# Interface states that survive a deuterium anneal: comments on the energy cutoff

**On the premises.** Silicon nanowires are etched, covered with oxide and annealed in deuterium gas at constant temperature $T$ and constant pressure $p$. An interface site whose passivation barrier is $E$ binds deuterium at the rate

$$r(E)=k_0\,p\,e^{-E/k_BT}.$$

Barriers are energies per site, and $k_0$ is the same for all sites. The deuterium concentration at the interface is taken as proportional to $p$ from the start of the anneal, with the same factor everywhere on the wire. This factor is contained in $k_0$. Bound deuterium stays bound, so dissociation is left out. One unpassivated site is counted as one surviving interface state.

The barriers have the Gaussian density

$$g(E)=\frac{1}{w\sqrt{2\pi}}\,e^{-(E-E_0)^2/2w^2},$$

taken over the whole energy axis. All sites are unpassivated at time zero.

**On the survival of one site.** The probability $s$ that a site is still unpassivated obeys $ds/dt=-r\,s$, hence $s=e^{-rt}$. With

$$E_c=k_BT\ln(k_0pt)$$

this becomes

$$s(E)=\exp\!\left[-e^{-(E-E_c)/k_BT}\right].$$

It rises from 0 at low barriers to 1 at high barriers. The surviving fraction of all sites is

$$S=\int_{-\infty}^{\infty}g(E)\,s(E)\,dE .$$

## An attempt that is wrong

**The following four lines lead to a wrong fraction.**

> (a) Sites with $rt>1$ are passivated and sites with $rt<1$ survive. The cutoff $rt=1$ lies at $E_c$.
>
> (b) The cutoff is gradual. The slope $ds/dE$, read as a probability density, has the variance $(\pi k_BT)^2/6$.
>
> (c) So $s(E)$ may be replaced by a Gaussian step of this variance, centred at $E_c$.
>
> (d) Averaging over the barriers adds the variances:
>
> $$S_{\text{wrong}}=\frac12\,\mathrm{erfc}\!\left[\frac{E_c-E_0}{\sqrt{2\left(w^2+(\pi k_BT)^2/6\right)}}\right].$$

## The symptom

**On a test with evenly spread barriers.** Let there be $\rho$ sites per unit energy, from a lowest barrier $E_a$ far below $E_c$ up to barriers far above it. The step of line (c) is symmetric about $E_c$. In the limit of distant ends it therefore gives $\rho\,(E_c-E_a)$ passivated sites.

The rate law itself gives another number. With $u=e^{-(E-E_c)/k_BT}$ and $U=e^{(E_c-E_a)/k_BT}$,

$$\rho\int_{E_a}^{\infty}(1-s)\,dE=\rho\,k_BT\int_0^U\frac{1-e^{-u}}{u}\,du .$$

Integration by parts turns the last integral into

$$(1-e^{-U})\ln U-\int_0^U e^{-u}\ln u\,du .$$

For $U\to\infty$ the second term, with its sign, tends to Euler's constant $\gamma=$ 0.5772. Since $k_BT\ln U=E_c-E_a$, the number of passivated sites tends to

$$\rho\,(E_c+\gamma k_BT-E_a).$$

The attempt misses $\rho\gamma k_BT$ passivated sites. This deficit does not shrink when the ends are moved further away, so it belongs to the cutoff and not to the ends.

## The faulty line

**On line (c).** Line (a) locates the energy where $rt=1$, and line (b) states the correct variance. Line (c) then uses the energy of line (a) as the centre of the step, which it is not. At $E_c$ the survival is $1/e$, and the slope $ds/dE$ has its peak there. The slope is skewed towards high energies, so its mean lies above its peak. For evenly spread barriers with distant ends, a symmetric step that keeps the number of passivated sites right has to stand at the mean.

## The mended derivation

**On the slope as a density.** Write $x=(E-E_c)/k_BT$. The slope is

$$\frac{ds}{dx}=e^{-x}\exp(-e^{-x}),$$

which is positive and integrates to 1. Its moments follow from one integral. With $u=e^{-x}$ and $a>-1$,

$$\langle e^{-ax}\rangle=\int_0^\infty u^a e^{-u}\,du=\Gamma(1+a).$$

The logarithm has the expansion

$$\ln\Gamma(1+a)=-\gamma a+\frac{\pi^2}{12}a^2-\frac{\zeta(3)}{3}a^3+\dots$$

For any density with these moments, $\ln\langle e^{-ax}\rangle=-\kappa_1a+\kappa_2a^2/2-\kappa_3a^3/6+\dots$, where $\kappa_1$ is the mean, $\kappa_2$ the variance and $\kappa_3$ the third central moment. Comparison gives

$$\kappa_1=\gamma,\qquad \kappa_2=\frac{\pi^2}{6},\qquad \kappa_3=2\zeta(3).$$

In energy units the mean is

$$E^*=E_c+\gamma k_BT=k_BT\left[\ln(k_0pt)+\gamma\right],$$

and the variance is $\sigma_T^2=(\pi k_BT)^2/6$.

**On why the mean fixes the cutoff.** Let $\bar G(y)=\int_y^\infty g(E)\,dE$ be the fraction of sites with barriers above $y$. Integration by parts gives

$$S=\int_{-\infty}^{\infty}\frac{ds}{dy}\,\bar G(y)\,dy .$$

The boundary terms vanish because $s\to0$ at one end and $\bar G\to0$ at the other. Expansion of $\bar G$ about a trial cutoff $C$ yields

$$S=\bar G(C)-g(C)\,(E^*-C)-\frac12\,g'(C)\left[\sigma_T^2+(E^*-C)^2\right]+\dots$$

The term of first order vanishes for $C=E^*$. For $C=E_c$ it equals $-g(E_c)\,\gamma k_BT$, and a cutoff placed at $E_c$ without this term counts too many survivors at this order.

**On the average over barriers.** Replace $s(E)$ by the Gaussian step with the mean $E^*$ and the variance $\sigma_T^2$. The step is the probability that a Gaussian threshold $Y$ lies below $E$. The average over $g$ is then the probability that $E-Y>0$, with $E$ and $Y$ independent. Their difference is Gaussian with mean $E_0-E^*$ and variance $w^2+\sigma_T^2$. Therefore

$$\boxed{S\simeq\frac12\,\mathrm{erfc}\!\left[\frac{E^*-E_0}{\sqrt{2\left(w^2+(\pi k_BT)^2/6\right)}}\right]}$$

**On the sign "$\simeq$".** The Gaussian step shares the mean and the variance of $ds/dE$, so the expansions of both averages about $E^*$ agree up to second order. The third central moment is $2\zeta(3)(k_BT)^3$ for the slope and zero for the Gaussian. Since $\bar G'''=-g''$, the leading difference for $k_BT\ll w$, at a fixed value of $(E^*-E_0)/w$, is

$$S-S_{\text{formula}}\simeq-\frac{\zeta(3)}{3}\,(k_BT)^3\,g''(E^*).$$

Because $g''$ scales as $1/w^3$, this difference scales as $(k_BT/w)^3$. It is negative when $E^*$ lies more than $w$ away from $E_0$.

## The size of the error on the nanowires

**On the numbers put in.** The anneal runs at 700 K and 10000 Pa of deuterium for 1800 s. The model assumes a prefactor $k_0$ of 5 × 10⁴ Pa⁻¹ s⁻¹, a mean barrier $E_0$ of 1.5 eV and a spread $w$ of 0.15 eV. All fractions below are results of this model.

The thermal energy is 60.3 meV. The peak of the slope lies at $E_c=$ 1.660 eV and its mean at $E^*=$ 1.695 eV. The forgotten shift is thus 34.8 meV.

**On the comparison.** The table sets four closed forms against numerical integration of $g(E)\,s(E)$. "Width" names the variance used in the error function.

| Cutoff | Width | Surviving fraction |
|---|---|---|
| $E_c$ (the attempt) | $w^2+\sigma_T^2$ | 0.171 |
| $E^*$ (mended) | $w^2+\sigma_T^2$ | 0.124 |
| $E_c$ | $w^2$ | 0.142 |
| $E^*$ | $w^2$ | 0.0966 |
| numerical integration | none | 0.121 |

The attempt exceeds the mended formula by 38.2 %. The mended formula exceeds the numerical integral by 1.9 %, with the sign derived above for $E^*-E_0>w$.

**On two omissions that oppose each other.** The third row leaves out both the shift and the thermal width, yet it lies closer to the integral than the attempt does. For $E^*>E_0$, leaving out the shift raises the fraction. For a cutoff above $E_0$, leaving out the thermal width lowers it. The cruder estimate gains from this cancellation, so its smaller error does not confirm the cutoff at $E_c$.

**On the count per wire.** Take a cylinder with a silicon diameter of 20 nm and a length of 1000 nm, counting its side wall. An assumed initial density of 10¹² sites per cm² puts 628 sites on it. The mended formula leaves 77.7 of them unpassivated on average, and the attempt leaves 107. The slip adds 29.7 interface states per wire that the mended formula does not contain.

**On the same error read as time.** The shift can be drawn into the logarithm:

$$E^*=k_BT\ln\!\left(e^{\gamma}k_0pt\right).$$

At equal temperature and pressure, the attempt therefore needs $e^{\gamma}=$ 1.78 times the anneal time to predict the same fraction. This factor does not depend on $E_0$, $w$ or $T$. For a target fraction of 0.05, the mended formula gives 7060 s and the attempt 1.26 × 10⁴ s.

The attempt and the mended formula are compared with numerical integration as the anneal time varies, at fixed $T=$ 700 K, $p=$ 10000 Pa, $k_0=$ 5 × 10⁴ Pa⁻¹ s⁻¹, $E_0=$ 1.5 eV and $w=$ 0.15 eV. The mended curve stays close to the integral, while the attempt lies above both. On the logarithmic time axis the attempt is the mended curve moved to later times by the constant factor $e^{\gamma}$, which also separates their crossings with the target fraction.

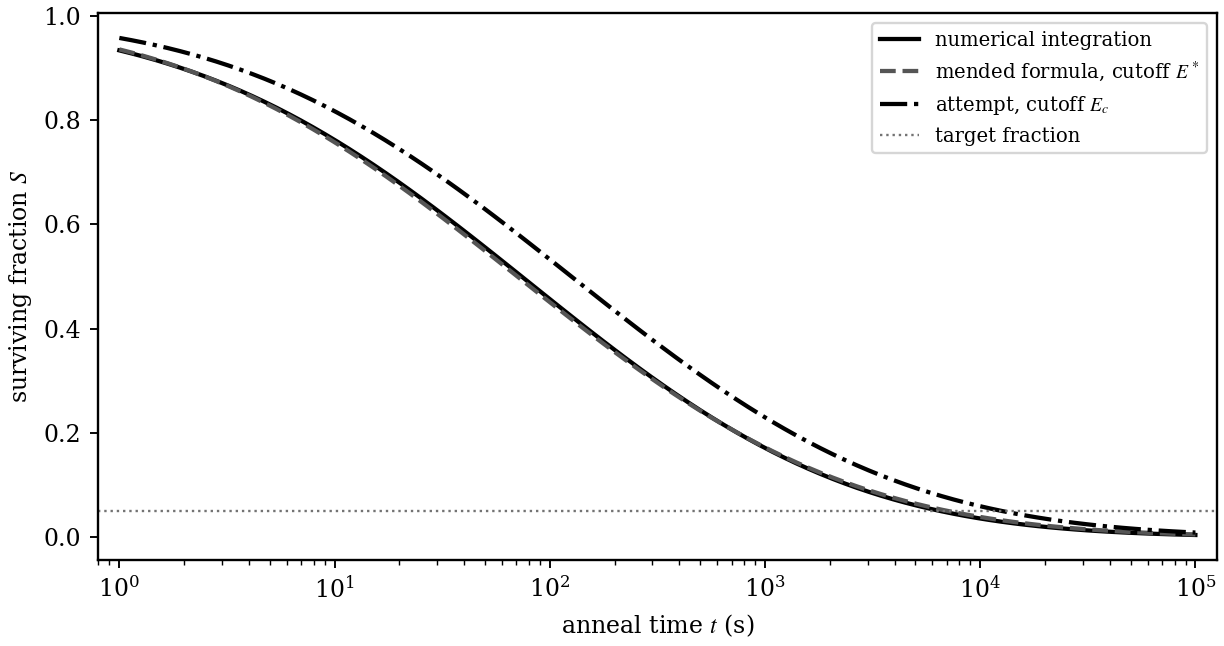

**On deuterium in place of hydrogen.** Suppose that $k_0$ scales as the inverse square root of the molecular mass, that the mass ratio is 2, and that $E_0$ and $w$ are the same for both gases. Going from hydrogen to deuterium then lowers $E^*$ by $\tfrac12k_BT\ln2$, which is 20.9 meV here. The forgotten shift is larger than this isotope shift at every temperature, since $\gamma>\tfrac12\ln2$. If the attempt is fitted to fractions given by the mended formula, with $k_0$ as the free parameter, the fitted prefactor is $e^{\gamma}k_0$ for either gas. The common factor cancels in the ratio of the two fitted prefactors, which remains $\sqrt2$.